\section{Andreev conductance of a spin-polarised contact}

An electron that enters a singlet superconductor below the gap needs a partner of opposite spin. In a ferromagnet the two spins have different numbers of conducting channels, so some majority electrons find no partner. The conductance that follows is derived here for a ballistic contact between a ferromagnet F and a superconductor S, and compared with the conductance of the same contact when S is in its normal state N.

\subsection{Premises and conventions}

The charge unit $e$ is positive, $h=2\pi\hbar$, and energies $E$ are measured from the electrochemical potential of S. Wave functions vary in time as $e^{-iEt/\hbar}$. The bias $V>0$ raises the electrochemical potential of the electrons in F by $eV$, and the current $I$ is $e$ times the number of electrons passing from F to S per unit time. Spin $\uparrow$ is the majority spin. The premises are as follows.

\begin{enumerate}
\item The ferromagnet has parabolic bands of mass $m$, split by a uniform exchange field:
\begin{equation}
H_\sigma=\frac{p^2}{2m}-E_F\mp J ,\qquad 0\le J<E_F ,
\end{equation}
with the upper sign for $\uparrow$. Here $E_F$ is the Fermi energy measured from the mean of the two band bottoms.
\item The contact is a plane normal to $x$, with area $A$ and periodic boundary conditions in the transverse directions. There is no disorder, no spin-orbit coupling and no spin-flip scattering. The transverse wave vector $\mathbf q$ and the spin are therefore conserved in the normal state.
\item The ferromagnet and a normal transition region fill $x<0$. The superconductor fills $x>0$, with constant singlet pair potential $\Delta e^{i\phi}$, $\Delta>0$, and no exchange field. Its Fermi wave vector $k_S$ exceeds that of the majority spin in F, and $\Delta$ is small compared with $\hbar v_xk_x$, where $k_x$ and $v_x$ are the normal components of wave vector and velocity in S.
\item With S in its normal state, an electron of spin $\sigma$ in a propagating channel of F is transmitted with probability one.
\item The temperature is zero, $eV<\Delta$, and the number of open channels is constant over the energies $|E|<\Delta$.
\end{enumerate}

\subsection{Counting the channels}

At $E=0$ the normal wave vector in F obeys $k_{x\sigma}^2=k_\sigma^2-q^2$, with
\begin{equation}
k_{\uparrow}^2=\frac{2m(E_F+J)}{\hbar^2},\qquad
k_{\downarrow}^2=\frac{2m(E_F-J)}{\hbar^2}.
\label{eq:k}
\end{equation}
A channel is open for spin $\sigma$ when $q<k_\sigma$. Periodic boundary conditions give one value of $\mathbf q$ per area $(2\pi)^2/A$. For a contact large enough to replace the sum over $\mathbf q$ by an integral,
\begin{equation}
N_\sigma=\frac{A}{(2\pi)^2}\int_0^{k_\sigma}2\pi q\,dq=\frac{A k_\sigma^2}{4\pi}.
\label{eq:N}
\end{equation}
Since $k_\downarrow\le k_\uparrow$, each $\mathbf q$ that is open for the minority spin is open for the majority spin too. The channels thus fall into two classes:
\begin{itemize}
\item class A, $q<k_\downarrow$: open for both spins, $N_\downarrow$ values of $\mathbf q$;
\item class B, $k_\downarrow<q<k_\uparrow$: open for the majority spin alone, $N_\uparrow-N_\downarrow$ values of $\mathbf q$.
\end{itemize}

\subsection{Conductance in the normal state}

In a one-dimensional channel, states in an interval $dk$ contribute $v\,dk/2\pi$ to the particle flow at unit occupation. With $v=\hbar^{-1}dE/dk$ this is $dE/h$, whatever the dispersion. Let $f(E)$ be the Fermi function, which at zero temperature is 1 for $E<0$ and 0 for $E>0$. Electrons arriving from F have occupation $f(E-eV)$ and those arriving from N have occupation $f(E)$. By premise 4 each open channel transmits fully, so
\begin{equation}
I_\sigma=\frac{e}{h}N_\sigma\int\left[f(E-eV)-f(E)\right]dE=\frac{e^2}{h}N_\sigma V .
\end{equation}
Adding the spins gives
\begin{equation}
G_{FN}=\frac{e^2}{h}\left(N_\uparrow+N_\downarrow\right).
\label{eq:GFN}
\end{equation}

\subsection{Reflection at the edge of the pair potential}

Singlet pairing couples a spin-up electron amplitude $u$ to a spin-down hole amplitude $v$. The Bogoliubov--de Gennes equations for this pair are
\begin{equation}
\begin{pmatrix}H_\uparrow & \Delta e^{i\phi}\\ \Delta e^{-i\phi} & -H_\downarrow^{*}\end{pmatrix}
\begin{pmatrix}u\\ v\end{pmatrix}=E\begin{pmatrix}u\\ v\end{pmatrix},
\label{eq:bdg}
\end{equation}
where the off-diagonal terms vanish for $x<0$. Used at both signs of $E$, this one pair of equations describes both spins completely, because a spin-down hole at energy $E$ is a missing spin-down electron at energy $-E$.

In S write $u=\tilde u\,e^{i\mathbf q\cdot\boldsymbol\rho+ik_xx}$ and $v=\tilde v\,e^{i\mathbf q\cdot\boldsymbol\rho+ik_xx}$, where $\boldsymbol\rho$ is the transverse position and $\tilde u,\tilde v$ vary slowly. Premise 3 permits dropping their second derivatives, which leaves
\begin{align}
-i\hbar v_x\,\partial_x\tilde u+\Delta e^{i\phi}\tilde v&=E\tilde u,\\
\phantom{-}i\hbar v_x\,\partial_x\tilde v+\Delta e^{-i\phi}\tilde u&=E\tilde v .
\end{align}
On this branch the electron moves towards $+x$ and the hole towards $-x$. For $|E|<\Delta$ set $E=\Delta\cos\theta$ with $0<\theta<\pi$. A solution that decays into S has both amplitudes proportional to $e^{-\kappa x}$. Inserting it gives the condition $E^2+(\hbar v_x\kappa)^2=\Delta^2$, hence $\hbar v_x\kappa=\Delta\sin\theta$. The second equation then yields
\begin{equation}
\alpha_h\equiv\frac{\tilde v}{\tilde u}=\frac{\Delta e^{-i\phi}}{E+i\hbar v_x\kappa}=e^{-i\phi-i\theta}.
\label{eq:ah}
\end{equation}
The linearised equations are of first order, so $\tilde u$ and $\tilde v$ are continuous at $x=0$. An electron arriving at the edge of the pair potential therefore returns as a hole with amplitude $\alpha_h$, and no electron is reflected there.

On the branch with normal wave vector $-k_x$ both derivative terms change sign. The hole now arrives and the electron leaves, and the same steps give
\begin{equation}
\alpha_e\equiv\frac{\tilde u}{\tilde v}=e^{i\phi-i\theta}.
\label{eq:ae}
\end{equation}
Both amplitudes have modulus one: the conversion is complete at every energy inside the gap. It conserves $\mathbf q$, since the pair potential is uniform in the transverse directions.

\subsection{What each class of channel does}

The particles must still cross the normal region between the edge and the ferromagnet. For a hole this is settled by complex conjugation. If $-H_\downarrow^*v=Ev$, then $H_\downarrow v^*=-Ev^*$, so $v^*$ is an electron state of spin down at energy $-E$ and transverse wave vector $-\mathbf q$. The hole has the transmission and reflection probabilities of that electron, and these depend on $q$ alone. A spin-down hole can thus escape into F when $q<k_\downarrow$, and cannot when $q>k_\downarrow$.

\paragraph{Class A.} Both spins are open and, by premise 4, fully transmitted. Unitarity of the normal-state scattering excludes reflection on the S side as well. An incident electron crosses to $x=0$, becomes a hole and leaves through F. Its total amplitude is $\alpha_h$ times two transmission amplitudes of modulus one. An incident hole likewise leaves as an electron. The reflection probabilities are
\begin{equation}
R_{he}=R_{eh}=1,\qquad R_{ee}=R_{hh}=0 ,
\label{eq:A}
\end{equation}
where the first index names the outgoing particle and the second the incoming one.

\paragraph{Class B.} A spin-up electron crosses to $x=0$ with amplitude $t_\uparrow$ and becomes a spin-down hole. In F that hole has an evanescent wave, which carries no current, so the hole is sent back towards S with an amplitude $e^{i\chi}$ of modulus one. At $x=0$ it turns into a spin-up electron, which leaves through F with amplitude $t_\uparrow'$ and without reflection. The sequence ends there, and
\begin{equation}
r_{ee}=t_\uparrow'\,\alpha_e\,e^{i\chi}\,\alpha_h\,t_\uparrow
=t_\uparrow' t_\uparrow\,e^{i\chi-2i\theta}.
\label{eq:B}
\end{equation}
Since $|t_\uparrow|=|t_\uparrow'|=1$, one has $R_{ee}=1$ and no outgoing hole. The electron is converted twice and returns to F as an electron. A channel that conducts perfectly in the normal state is thereby blocked.

\subsection{Conductance in the superconducting state}

Incoming electrons from F have occupation $f(E-eV)$. An incoming spin-down hole at $E$ is an empty electron state at $-E$, with occupation
\begin{equation}
1-f(-E-eV)=f(E+eV).
\end{equation}
For $|E|>\Delta$ quasiparticles can also arrive from S, with occupation $f(E)$. Because $eV<\Delta$, all three occupations equal 0 for $E>\Delta$ and 1 for $E<-\Delta$. Unitarity then gives the outgoing states the same occupation as the incoming ones, and these energies carry no net current. The interval $|E|<\Delta$ remains.

In class B the outgoing electron at each energy has the occupation of the incoming electron, so the net current is zero. In class A, equation \eqref{eq:A} gives the outgoing electrons the occupation $f(E+eV)$ of the incoming holes. The spin-up current is incoming minus outgoing electron flow:
\begin{equation}
I_\uparrow=\frac{e}{h}N_\downarrow\int_{-\Delta}^{\Delta}\left[f(E-eV)-f(E+eV)\right]dE .
\label{eq:Iup}
\end{equation}
A hole leaving the contact is equivalent to a spin-down electron entering it. The spin-down current is therefore outgoing minus incoming hole flow. The outgoing holes have occupation $f(E-eV)$ and the incoming ones $f(E+eV)$, so $I_\downarrow=I_\uparrow$. The current into S carries no net spin.

At zero temperature the bracket in \eqref{eq:Iup} equals 1 for $-eV<E<eV$ and 0 elsewhere, so the integral is twice $eV$. Each spin contributes $(2e^2/h)N_\downarrow V$, and
\begin{equation}
\boxed{\,G_{FS}=\frac{4e^2}{h}N_\downarrow\,}
\label{eq:GFS}
\end{equation}
One factor of two comes from the two spins and the other from the energy window, which is twice as wide as in the normal state.

\subsection{The ratio and its threshold}

Define the polarisation of the channels by
\begin{equation}
P=\frac{N_\uparrow-N_\downarrow}{N_\uparrow+N_\downarrow},
\qquad\text{so that}\qquad
1-P=\frac{2N_\downarrow}{N_\uparrow+N_\downarrow}.
\end{equation}
Dividing \eqref{eq:GFS} by \eqref{eq:GFN} gives
\begin{equation}
\boxed{\,\frac{G_{FS}}{G_{FN}}=\frac{4N_\downarrow}{N_\uparrow+N_\downarrow}=2(1-P)\,}
\label{eq:ratio}
\end{equation}
The ratio falls linearly with $P$, from two for an unpolarised metal towards zero as $P$ approaches 1.

The threshold can be read from the two classes. When S becomes superconducting, each class A channel goes from $2e^2/h$ to $4e^2/h$, and each class B channel from $e^2/h$ to zero. The change in conductance is
\begin{equation}
G_{FS}-G_{FN}=\frac{e^2}{h}\left[2N_\downarrow-(N_\uparrow-N_\downarrow)\right]
=\frac{e^2}{h}\left(3N_\downarrow-N_\uparrow\right).
\end{equation}
Superconductivity lowers the conductance when $N_\downarrow/N_\uparrow<1/3$, which is the same as $P>1/2$.

For the parabolic bands, \eqref{eq:k} and \eqref{eq:N} give
\begin{equation}
P=\frac{k_\uparrow^2-k_\downarrow^2}{k_\uparrow^2+k_\downarrow^2}=\frac{J}{E_F}.
\label{eq:PJ}
\end{equation}
This differs from the polarisation $P_D$ of the density of states. In three dimensions and at equal mass the density of states at the Fermi level is proportional to $k_\sigma$, so
\begin{equation}
P_D=\frac{k_\uparrow-k_\downarrow}{k_\uparrow+k_\downarrow},\qquad
P=\frac{2P_D}{1+P_D^2}.
\end{equation}
The threshold $P=1/2$ lies at $P_D=2-\sqrt3$. A polarisation inferred from \eqref{eq:ratio} is therefore $P$, not $P_D$.

Inserting $P=2P_D/(1+P_D^2)$ into \eqref{eq:ratio} turns the straight line in $P$ into a curve in $P_D$; the figure shows both for parabolic bands of equal mass. The curve falls faster at first and reaches equal conductances at $P_D=$ 0.268, whereas the line does so at $P=1/2$. Between the end points, a given ratio corresponds to a smaller $P_D$ than $P$.

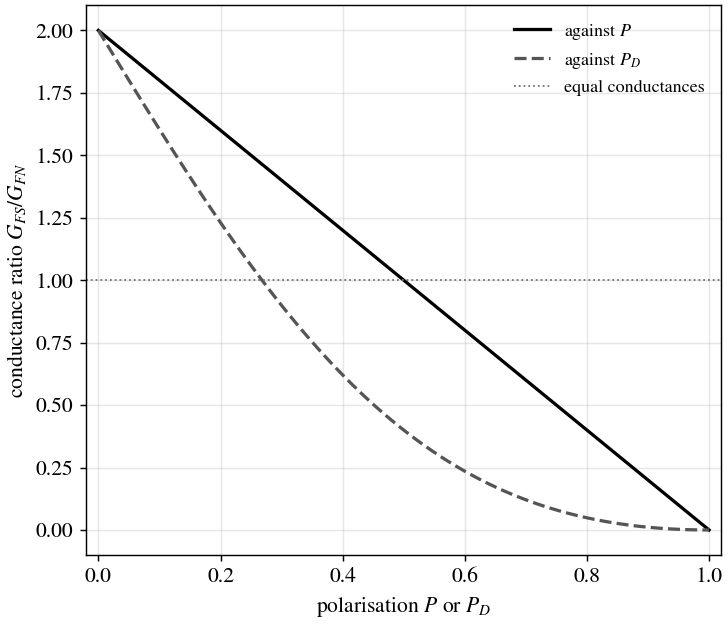

\subsection{Illustration: a model of a Nb tip on La$_{0.7}$Sr$_{0.3}$MnO$_3$}

Let a superconducting Nb tip touch ferromagnetic La$_{0.7}$Sr$_{0.3}$MnO$_3$, and represent the pair by the model above. All parameters in this illustration are assumed, and the results belong to the model. The ferromagnet has $E_F=$ 1.0 eV, $J=$ 0.75 eV and a band mass of 2 free-electron masses. The superconductor has $\Delta=$ 1.5 meV, $k_S=$ 12 nm$^{-1}$ and a mass of 1 free-electron mass. The contact is a disc of radius 5 nm, for which the area formula \eqref{eq:N} is used, and the bias is 0.5 mV.

The wave vectors are $k_\uparrow=$ 9.58 nm$^{-1}$ and $k_\downarrow=$ 3.62 nm$^{-1}$. The first is below $k_S$, as premise 3 requires. The ratio of $\Delta$ to the smallest $\hbar v_xk_x$ in S, reached at $q=k_\uparrow$, is 3.8 × 10⁻⁴. The ratio of $\Delta$ to the minority Fermi energy $E_F-J$ is 0.0060. These are the small parameters behind premises 3 and 5. The bias energy lies inside the gap.

Equation \eqref{eq:N} gives $N_\uparrow=$ 574 and $N_\downarrow=$ 82.0, and \eqref{eq:PJ} gives $P=$ 0.750. The two conductances, their inverses and the currents at the stated bias are as follows.

\begin{center}
\begin{tabular}{lccc}
State of the tip & $G$ in $e^2/h$ & $1/G$ in $\Omega$ & $I$ in $\mu$A\\
\hline
normal & 656 & 39.3 & 12.7\\
superconducting & 328 & 78.7 & 6.36
\end{tabular}
\end{center}

The ratio is $G_{FS}/G_{FN}=$ 0.500, in agreement with $2(1-P)$. The polarisation exceeds the threshold $1/2$, so this model contact conducts less when its tip is superconducting. The polarisation of the density of states in the same model is $P_D=$ 0.451.